**Student:** An acetate ion in 100 mol m⁻³ KCl, with its charge off centre. Which parameters matter?

**Lecturer:** Fix the model first: a sphere of radius $a$ and relative permittivity $\varepsilon_i$, in a solvent of relative permittivity $\varepsilon$. Fully dissociated 1:1 salt of number density $N_Ac$ obeys the linearised Poisson–Boltzmann equation for $r>a$, with

$$\kappa^2=\frac{2N_Ac\,e^2}{\varepsilon_0\varepsilon k_BT}.$$

In SI units, let $W$ be the charging work relative to the same charges in an unbounded medium $\varepsilon_i$. One charge $q$ at distance $s<a$ from the centre leaves three ratios:

$$W=\frac{q^2}{8\pi\varepsilon_0\varepsilon_i a}F(t,\rho,x),\quad t=\frac sa,\quad \rho=\frac{\varepsilon_i}{\varepsilon},\quad x=\kappa a.$$

At fixed ratios, $W\propto q^2/(\varepsilon_i a)$.

**Student:** That doesn't give me $F$.

**Lecturer:** Expand in Legendre polynomials. Outside, the radial functions are the decaying modified spherical Bessel functions $k_n(\kappa r)$. Relative to the direct term at $r=a$, let the reaction term be $R_n$ and the outer term $C_n$. Continuity of potential and normal displacement requires

$$1+R_n=C_n,\qquad \rho[-(n+1)+nR_n]=-g_nC_n,\qquad g_n=-\frac{xk_n'(x)}{k_n(x)}.$$

Eliminating $C_n$,

$$F=\sum_{n\ge0}t^{2n}R_n,\qquad R_n=\frac{(n+1)\rho-g_n}{n\rho+g_n}=\frac{(2n+1)\rho}{n\rho+g_n}-1.$$

For several charges, superposition gives

$$W=\frac{1}{8\pi\varepsilon_0\varepsilon_i}\sum_{kl}q_kq_l\sum_n\frac{(r_kr_l)^n}{a^{2n+1}}P_n(\cos\theta_{kl})R_n.$$

## Salt: small and large $x$

**Student:** Debye–Hückel shifts go as $\kappa$. Surely the dipole's does too?

**Lecturer:** No. The Bessel recurrences give

$$g_0=1+x,\qquad g_n=n+1+\frac{x^2}{n-1+g_{n-1}}\quad(n\ge1).$$

Thus $g_1=(2+2x+x^2)/(1+x)=2+x^2+O(x^3)$: the linear term cancels. In general $g_n=n+1+x^2/(2n-1)+\dots$ for $n\ge1$. Subtracting the salt-free values, with $p=qs$ measured from the sphere's centre,

$$\Delta W_0=-\frac{q^2\kappa}{8\pi\varepsilon_0\varepsilon(1+x)},\qquad
\Delta W_1\simeq-\frac{3\varepsilon p^2\kappa^2}{8\pi\varepsilon_0a(\varepsilon_i+2\varepsilon)^2}.$$

At small $x$ the first scales as $\sqrt c$, the second as $c$. Together,

$$\Delta F=-\rho x+\rho x^2\left[1-\sum_{n\ge1}\frac{(2n+1)t^{2n}}{(2n-1)(n\rho+n+1)^2}\right]+O(x^3).$$

The offset first enters at order $x^2$.

**Student:** And strong screening?

**Lecturer:** At fixed $n$, $g_n=x+1+O(1/x)$. At fixed $t<1$, summing gives

$$F=-\frac1{1-t^2}+\frac{\rho}{x}\frac{1+t^2}{(1-t^2)^2}+O(x^{-2}).$$

The leading term is that of a conducting surround.

**Student:** So the crossover is $x=1$?

**Lecturer:** For the monopole, yes: $x/(1+x)$ is then half its limit. The dipole's saturated fraction is $(g_1-2)/(\rho+g_1)$. Setting it to one half gives $x^2=(2+\rho)(1+x)$, so

$$x_{1/2}=\tfrac12\left[2+\rho+\sqrt{(2+\rho)(6+\rho)}\right].$$

## Offset: small and large $t$

**Lecturer:** Near the centre, $F=R_0+t^2R_1+O(t^4)$. For $\rho\ne1$, large $n$ controls the sum near the surface. At large $n$ and fixed $x$,

$$R_n=-\frac{1-\rho}{1+\rho}-\frac{\rho(1-\rho)}{(1+\rho)^2n}+O(n^{-2}),$$

$$F=-\frac{1-\rho}{1+\rho}\frac1{1-t^2}+\frac{\rho(1-\rho)}{(1+\rho)^2}\ln(1-t^2)+O(1).$$

**Student:** Then salt must diverge there as well.

**Lecturer:** It doesn't. Since $g_{n-1}\ge n$, salt changes $g_n$ by at most $x^2/(2n-1)$, so its change of $R_n$ falls as $1/n^2$ and the sum converges at $t=1$. For the offset crossover, take $\rho\to0$: $F=-1/(1-t^2)$ doubles its central value at $t=1/\sqrt2$.

## Permittivity: small and large $\rho$

**Lecturer:** At fixed $n$ and $x$,

$$R_n=-1+\frac{(2n+1)\rho}{g_n}+O(\rho^2)\quad(\rho\to0),$$

$$R_n=\frac{n+1}{n}-\frac{(2n+1)g_n}{n^2\rho}+O(\rho^{-2})\quad(\rho\to\infty,\ n\ge1),$$

while $R_0=\rho/(1+x)-1$. Each term changes sign at $\rho=g_n/(n+1)$, which is $\rho=1$ without salt.

## Numbers for the ion

**Student:** Now commit to values.

**Lecturer:** Take charge $-e$ and 298 K. Assume $a=$ 0.25 nm, $s=$ 0.1 nm, $\varepsilon_i=$ 2 and $\varepsilon=$ 80. Then $1/\kappa=$ 0.971 nm, $x=$ 0.257, $t=$ 0.400 and $\rho=$ 0.0250.

| Quantity | Value |
|---|---:|
| $W$ | −1.68 eV |
| Total salt shift | −7.60 meV |
| Monopole salt shift | −7.37 meV |
| Dipole salt shift, full $g_1$ | −0.217 meV |
| Dipole salt shift, leading order | −0.279 meV |
| Dipole crossover $x_{1/2}$ | 2.76 |
| Concentration at $x=1$ | 1510 mol m⁻³ |

The dipole shift is less than a tenth of the monopole shift.

The dipole shift rises more steeply than the monopole shift at small $x$, yet stays below it over the whole range plotted. The curves show the magnitudes of both shifts against $x=\kappa a$, with their small-$x$ laws, for charge $-e$ and fixed $a=$ 0.25 nm, $s=$ 0.1 nm, $\varepsilon_i=$ 2 and $\varepsilon=$ 80. Each full curve bends away from its power law and levels off, passing half its limit at $x=1$ for the monopole and at $x_{1/2}=$ 2.76 for the dipole.

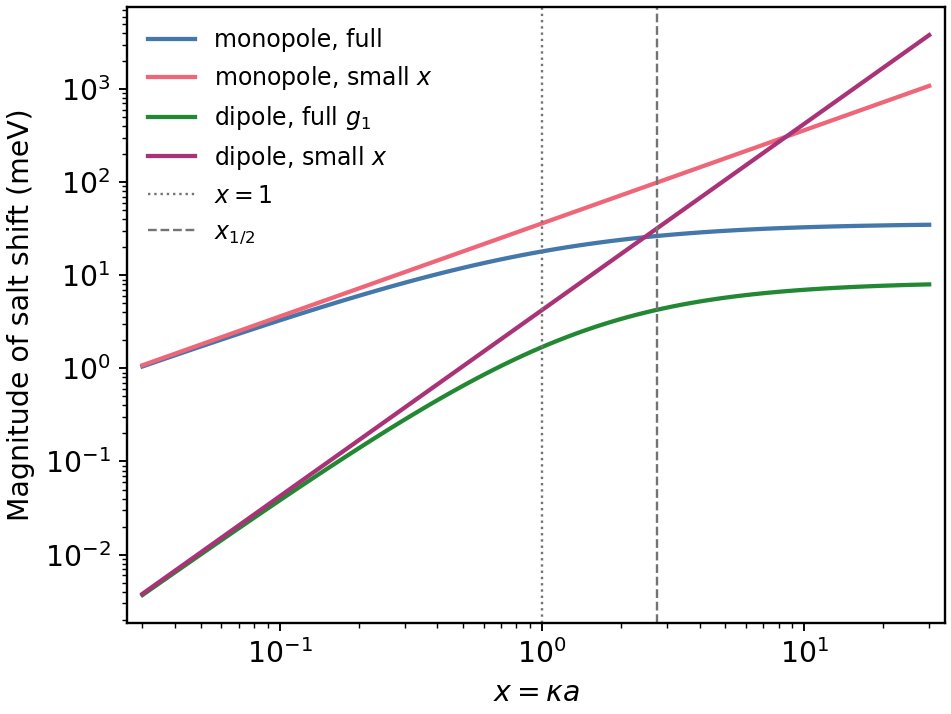

**Student:** But is linearisation justified here?

**Lecturer:** Test it. The mean surface potential has magnitude $e/[4\pi\varepsilon_0\varepsilon a(1+x)]$. Multiplied by $e/(k_BT)$, it is 2.23, which exceeds 1. The small-potential condition therefore fails for these parameters. The table states what the linear model gives, not measured energies of acetate.